\section*{Fluorine back-bond weakening on silicon: two numbers from a rate and a slope}

I model the start of removal from a fluorinated silicon surface. Each removable Si atom has three sites for fluorine and leaves as SiF$_n$, with $n=0,1,2,3$. My premises are these.

\begin{itemize}
\item The sites are filled independently, each with probability $\theta$, and the occupations stay frozen while removal starts.
\item Each fluorine lowers the removal barrier by the same $D>0$, so the barrier is $E_0-nD$.
\item All species share one prefactor $\nu$. The quantities $\nu$, $E_0$, $D$ and $\theta$ do not depend on temperature.
\end{itemize}

Rates are counted per removable atom. The apparent barrier is the local slope $E_{\mathrm{app}}=-\partial\ln\bar k/\partial\beta$ at fixed $\theta$, with $\beta=1/(k_{\mathrm B}T)$.

\subsection*{Data and question}

The values below are made for this exercise and rounded as data are; they are not measurements on silicon. The reference surface has the same removable atoms with $\theta=0$. The temperature is $T=800\,\mathrm{K}$, taken as exactly known.

\begin{center}
\begin{tabular}{lll}
Quantity & Reference & Fluorinated \\
Initial rate (s$^{-1}$) & $k_0=0.0324$ & $\bar k=2.28$ \\
Local Arrhenius slope (eV) & $E_0=2.303$ & $E_{\mathrm{app}}=1.917$
\end{tabular}
\end{center}

Each rate has a relative standard error $\sigma_k=3\,\%$, and each slope has a standard error $\sigma_E=5\,\mathrm{meV}$. I take the four errors as independent. I want $D$, $\theta$ and $\nu$, with their errors.

\subsection*{Forward model}

An atom with $n$ fluorines leaves at the rate $k_n=k_0e^{nu}$, where $u=D/(k_{\mathrm B}T)$ and $k_0=\nu e^{-E_0/(k_{\mathrm B}T)}$. The fraction of atoms still present at time $t$ is
\begin{equation}
S(t)=\sum_{n=0}^{3}\binom{3}{n}\theta^n(1-\theta)^{3-n}e^{-k_nt}.
\end{equation}
The mean initial rate is $-S'(0)$, and the binomial theorem sums it:
\begin{equation}
\bar k=k_0q^3,\qquad q=1-\theta+\theta e^{u}.
\label{rate}
\end{equation}
Since $\ln\bar k=\ln\nu-\beta E_0+3\ln(1-\theta+\theta e^{\beta D})$, the slope is
\begin{equation}
E_{\mathrm{app}}=E_0-3Dp,\qquad p=\frac{\theta e^{u}}{q}.
\label{slope}
\end{equation}

\subsection*{Inversion}

I form two numbers from the data, the enhancement $r=\bar k/k_0=70.4$ and the barrier shift $\Delta=E_0-E_{\mathrm{app}}=0.386\,\mathrm{eV}$. Equation \eqref{rate} gives $q=r^{1/3}=4.13$ and
\begin{equation}
\theta=\frac{q-1}{e^{u}-1}.
\label{theta}
\end{equation}
I put this into $p$ and find $p=(1-1/q)/(1-e^{-u})$. Equation \eqref{slope} then contains one unknown:
\begin{equation}
\frac{u}{1-e^{-u}}=g,\qquad g=\frac{\Delta}{3k_{\mathrm B}T\,(1-r^{-1/3})}.
\label{single}
\end{equation}
The left side has the derivative $(1-e^{-u}-ue^{-u})/(1-e^{-u})^2$, which is positive for $u>0$ because $e^u>1+u$. It rises from 1 at $u\to0$ without bound, so there is one positive root if $g>1$. The data give $g=2.46$.

To solve, I set $w=u-g$. Equation \eqref{single} becomes $we^{w}=-ge^{-g}$. One solution is $w=-g$, which means $u=0$ and is excluded. The other lies on the principal branch $W_0$ of the Lambert function:
\begin{equation}
u=g+W_0\!\left(-ge^{-g}\right).
\end{equation}
This gives $u=2.19$, hence $D=151\,\mathrm{meV}$, and equation \eqref{theta} gives $\theta=0.396$. The value of $\theta$ lies below 1 and $E_0-3D$ is positive, as the model requires. The prefactor follows from the reference data:
\begin{equation}
\nu=k_0e^{E_0/(k_{\mathrm B}T)}=10.4\,\mathrm{ps}^{-1}.
\end{equation}

\subsection*{How the errors carry through}

I differentiate the logarithm of equation \eqref{single}. On the left,
\begin{equation}
\delta\ln\frac{u}{1-e^{-u}}=\left(1-\frac{u}{e^{u}-1}\right)\delta\ln u .
\end{equation}
On the right, $\delta\ln(1-r^{-1/3})=\delta\ln r/[3(q-1)]$. With $T$ fixed, $\delta\ln u=\delta\ln D$, so
\begin{equation}
\delta\ln D=A\left[\delta\ln\Delta-\frac{\delta\ln r}{3(q-1)}\right],\qquad
A=\left(1-\frac{u}{e^{u}-1}\right)^{-1}.
\label{dD}
\end{equation}
Equation \eqref{theta} gives $\delta\ln\theta=q\,\delta\ln r/[3(q-1)]-g\,\delta\ln D$, where I used $ue^{u}/(e^{u}-1)=g$. Therefore
\begin{equation}
\delta\ln\theta=-gA\,\delta\ln\Delta+\frac{q+gA}{3(q-1)}\,\delta\ln r .
\label{dtheta}
\end{equation}

Here $A=1.38$ and $gA=3.41$: a relative error in the barrier shift enters $\theta$ more strongly than $D$ by the factor $g$. Independent errors in the four data give $\sigma_\Delta=\sqrt2\,\sigma_E$ and $\sigma_{\ln r}=\sqrt2\,\sigma_k$. Adding the two terms of each equation in quadrature, I get
\begin{align}
D&=(151\pm3.9)\,\mathrm{meV},\\
\theta&=0.396\pm0.028.
\end{align}
In both cases the slopes contribute more to the error than the rates do.

The two errors are not independent. Equations \eqref{dD} and \eqref{dtheta} give the covariance
\begin{equation}
\mathrm{cov}(\ln D,\ln\theta)=-gA^2\frac{\sigma_\Delta^2}{\Delta^2}-\frac{A(q+gA)}{9(q-1)^2}\sigma_{\ln r}^2 ,
\end{equation}
and a correlation coefficient of $-0.967$. A larger $D$ is compensated by a smaller $\theta$, so I must quote the pair with its correlation.

The plot below shows the $\theta$ that each datum requires for a given $D$ at $T=800\,\mathrm{K}$: one curve follows from the measured $r$ through equation \eqref{theta}, the others from equation \eqref{slope} with the measured $\Delta$ and with $\Delta$ shifted by $\pm\sigma_\Delta=\pm7.1\,\mathrm{meV}$. The curves for the measured $r$ and $\Delta$ cross at the solution, $D=151\,\mathrm{meV}$ and $\theta=0.396$. With $r$ held fixed, a larger $\Delta$ moves the crossing down along the rate curve, to larger $D$ and smaller $\theta$.

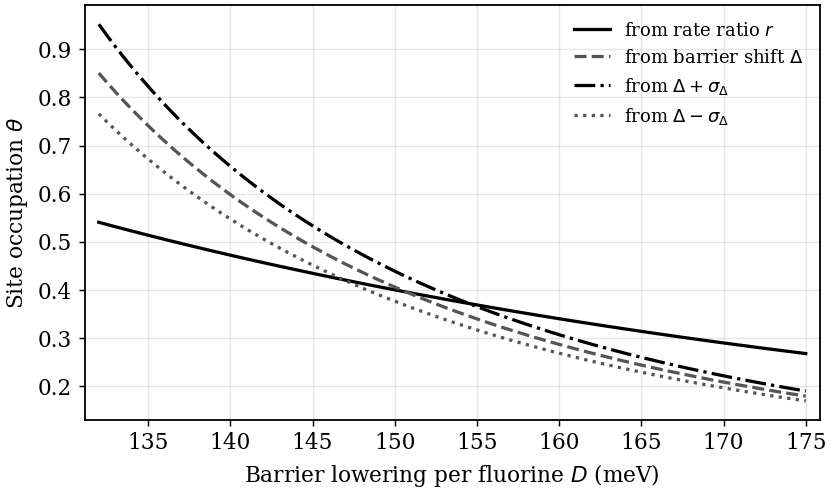

For the prefactor, $\delta\ln\nu=\delta\ln k_0+\delta E_0/(k_{\mathrm B}T)$. Its relative standard error is
\begin{equation}
\frac{\sigma_\nu}{\nu}=\sqrt{\sigma_k^2+\left(\frac{\sigma_E}{k_{\mathrm B}T}\right)^2}=7.8\,\% .
\end{equation}

These are first-order formulas, so I test them by solving again with shifted data. Moving $\Delta$ up and down by $\sigma_\Delta$, and then $\ln r$ by $\sigma_{\ln r}$, I take half the difference of the two solutions. For $\ln\theta$ and $D$ it agrees with the linear terms to within 1\,\%.

\subsection*{When the pair cannot be separated}

For small $u$, $u/(e^u-1)=1-u/2+\dots$, so $A\to2/u$ and the error of $D$ grows without bound at fixed relative data errors and fixed $\theta>0$. The reason is visible in the forward model. To first order in $u$, both $\ln r$ and $\Delta/(k_{\mathrm B}T)$ equal $3\theta u$. The two data then fix the product $\theta D$ and not its factors.

\subsection*{Which species leave first}

The share of species $n$ in the initial removal is its population times $e^{nu}$, divided by $q^3$:
\begin{equation}
f_n=\binom{3}{n}p^n(1-p)^{3-n},\qquad p=\frac{\Delta}{3D}=0.854.
\end{equation}
Atoms with three fluorines make up $\theta^3=6.21\,\%$ of the removable atoms, but they supply $p^3=62.2\,\%$ of the initial removal. The mean number of fluorines on a departing atom is $3p=2.56$, against $3\theta=1.19$ on the surface. The measured barrier shift is $D$ times the first of these means.